# Appendix: A maximum-error certificate for a learned temperature map

## Premises and conventions

A metal spreader is a rectangular slab $0\le z\le L$ of constant conductivity $k$. Its top $z=L$ and its sides are insulated. Forced air at uniform temperature $T_a$ cools the base $z=0$ through a uniform film coefficient $h$. With a continuous power density $q$, the steady temperature $T$ obeys

$$k\nabla^2T+q=0,\qquad k\,\partial_zT=h\,(T-T_a)\ \text{ at } z=0,\qquad \partial_nT=0\ \text{ elsewhere on the surface,}$$

where $n$ is the outward normal. The surrogate $\hat T$ meets the same boundary conditions. Both $T$ and $\hat T$ are twice continuously differentiable up to the boundary. The residual and the error are

$$R=k\nabla^2\hat T+q,\qquad e=\hat T-T .$$

Define

$$\varphi(z)=\frac Lh+\frac{1}{k}\left(Lz-\frac{z^2}{2}\right),\qquad G=\varphi(L)=L\left(\frac{L}{2k}+\frac1h\right).$$

The model spreader has thickness 3 mm and uniform power density 0.6 W/cm³. Its conductivity is assumed to be 400 W/(m K), and its film coefficient is assumed to be 50 W/(m² K).

Because $q$ is uniform, the learned map is taken to depend on depth alone:

$$\hat T(z)=T_a+\left(q-s-\frac A2\right)\varphi(z)-\frac{A}{2ka^2}\bigl(1-\cos az\bigr),\qquad a=\frac{2\pi N}{L}.$$

The fit parameters are assumed: $s=$ 0.006 W/cm³, $A=$ 0.12 W/cm³ and $N=$ 8. The training points lie on a vertical line at the depths $z_j=jL/N$, with $j=0,\dots,N$.

The function $\varphi$ satisfies $k\varphi'(0)=L=h\varphi(0)$ and $\varphi'(L)=0$. The cosine term and its slope vanish at $z=0$, and its slope vanishes at $z=L$. Hence $\hat T$ meets the boundary conditions.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

1. At every training point the residual is $R(z_j)=s$.
2. Therefore $|R|\le s$ throughout the slab.
3. A residual of magnitude at most $r$ gives $|e|\le rG$ everywhere.
4. With $r=s$, the map is rigorously certified to $|e|\le sG=$ 0.360 K.

## The symptom

Integrating the residual over the thickness and using the two boundary conditions gives

$$\int_0^L R\,dz=qL-h\,[\hat T(0)-T_a].$$

The right-hand side is the heat supplied per unit area minus the heat that the map delivers to the air. If line 2 held, this shortfall could be at most $sL=$ 18 W/m².

The map itself gives $\hat T(0)-T_a=(q-s-A/2)L/h$, a base temperature rise of 32.0 K. It therefore delivers 1602 W/m² to the air, while the source supplies 1800 W/m². The shortfall is 198 W/m², which exceeds the permitted value. The heat balance contradicts the attempt without any use of the true temperature field.

## The faulty line

Line 2 is at fault. It turns a statement about $N+1$ points into one about the whole slab. Since $k\varphi''=-1$, differentiating the map gives

$$R(z)=-\left(q-s-\frac A2\right)-\frac A2\cos az+q
=s+A\sin^2\frac{\pi Nz}{L}.$$

The sine vanishes at every training depth. Midway between neighbouring training depths its square is one, and the residual is $s+A$. Line 3 is sound once $r$ bounds the residual throughout the slab, as the following derivation shows.

## Mended derivation

### From residual to temperature

Let $|R|\le r$ at every point of the slab. Subtracting the equations for $T$ and $\hat T$ gives $k\nabla^2e=R$, with $k\,\partial_ze=he$ at the base and $\partial_ne=0$ on the other faces. For either choice of sign, set

$$v=r\varphi\pm e .$$

Then $k\nabla^2v=-r\pm R\le0$, and $v$ obeys the same homogeneous boundary conditions as $e$.

Let $m=\max(-v,0)$. Where $v<0$, $\nabla m=-\nabla v$; where $v>0$, $\nabla m=0$. Thus $\nabla m\cdot\nabla v=-|\nabla m|^2$ almost everywhere. At the base the outward normal points along $-z$, so $k\,\partial_nv=-hv$ and $m\,k\,\partial_nv=hm^2$. Green's identity gives

$$0\ge\int m\,k\nabla^2v\,dV
=h\int_{z=0}m^2\,dS+k\int|\nabla m|^2\,dV .$$

Both terms on the right are non-negative, so both vanish. Hence $m$ is constant in the slab and zero at its base, which makes it zero everywhere. Therefore $v\ge0$ for both signs, and

$$|e|\le r\varphi(z)\le rG=rL\left(\frac{L}{2k}+\frac1h\right).$$

The second inequality follows from $\varphi'(z)=(L-z)/k\ge0$. A constant residual $R=r$ gives $e=-r\varphi$, which attains the bound at the top.

### From training points to the whole slab

Suppose that $|R|\le s$ at the training points, that $|\nabla R|\le\Lambda$ throughout the slab, and that every point lies within a distance $\delta$ of a training point. The slab is convex, so the segment to that training point stays inside it. Integrating the gradient along the segment gives

$$|R|\le s+\Lambda\delta,\qquad |e|\le(s+\Lambda\delta)\,G .$$

For the present map,

$$R'(z)=\frac{\pi NA}{L}\sin\frac{2\pi Nz}{L},\qquad \Lambda=\frac{\pi NA}{L}.$$

The residual depends on depth alone, so distance may be measured in depth. Every depth lies within $\delta=L/(2N)$ of a training depth, and hence $r=s+\pi A/2$ is a valid bound. The explicit formula for $R$ gives the tighter value $r=s+A$, because $0\le\sin^2(\pi Nz/L)\le1$.

The residual falls to $s$ at every training depth and rises to $s+A$ midway between them, but it stays below the bound $s+\pi A/2$ obtained from samples and slope. The plot shows $R(z)$ over the two training intervals nearest the base, up to $z=$ 0.75 mm, for $L=$ 3 mm, $N=$ 8, $s=$ 0.006 W/cm³ and $A=$ 0.12 W/cm³.

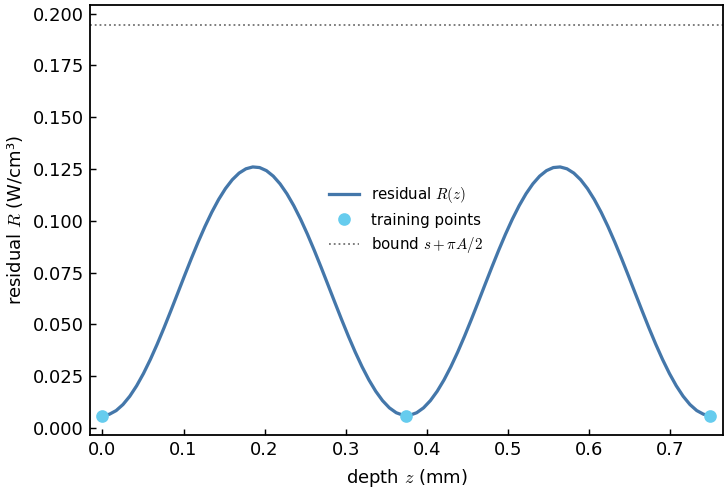

## Size of the error in the spreader

For uniform $q$ the true solution is $T=T_a+q\varphi$. Subtracting it from the map gives

$$-e(z)=\left(s+\frac A2\right)\varphi(z)+\frac{A}{2ka^2}(1-\cos az).$$

Both terms are non-negative, so this is $|e|$. Its slope is

$$\frac{d|e|}{dz}=\frac1k\left[\left(s+\frac A2\right)(L-z)+\frac{A}{2a}\sin az\right]\ge\frac{s(L-z)}{k}\ge0 .$$

The first inequality uses $aL=2\pi N$, which gives $\sin az=-\sin a(L-z)\ge-a(L-z)$. The largest error is therefore at the top, where $1-\cos aL=0$:

$$\max|e|=\left(s+\frac A2\right)G .$$

| Quantity | Residual value used | Temperature (K) |
|---|---|---|
| Wrong certificate | $s$ | 0.360 |
| True maximum error of the map | $s+A/2$ | 3.96 |
| Certificate from the explicit residual | $s+A$ | 7.56 |
| Certificate from samples and slope | $s+\pi A/2$ | 11.7 |

The wrong certificate understates the maximum error by $AG/2=$ 3.60 K. The true maximum is $1+A/(2s)=$ 11 times the claimed limit. Both mended certificates contain it. These temperatures belong to the model spreader with its assumed conductivity, film coefficient and fit parameters.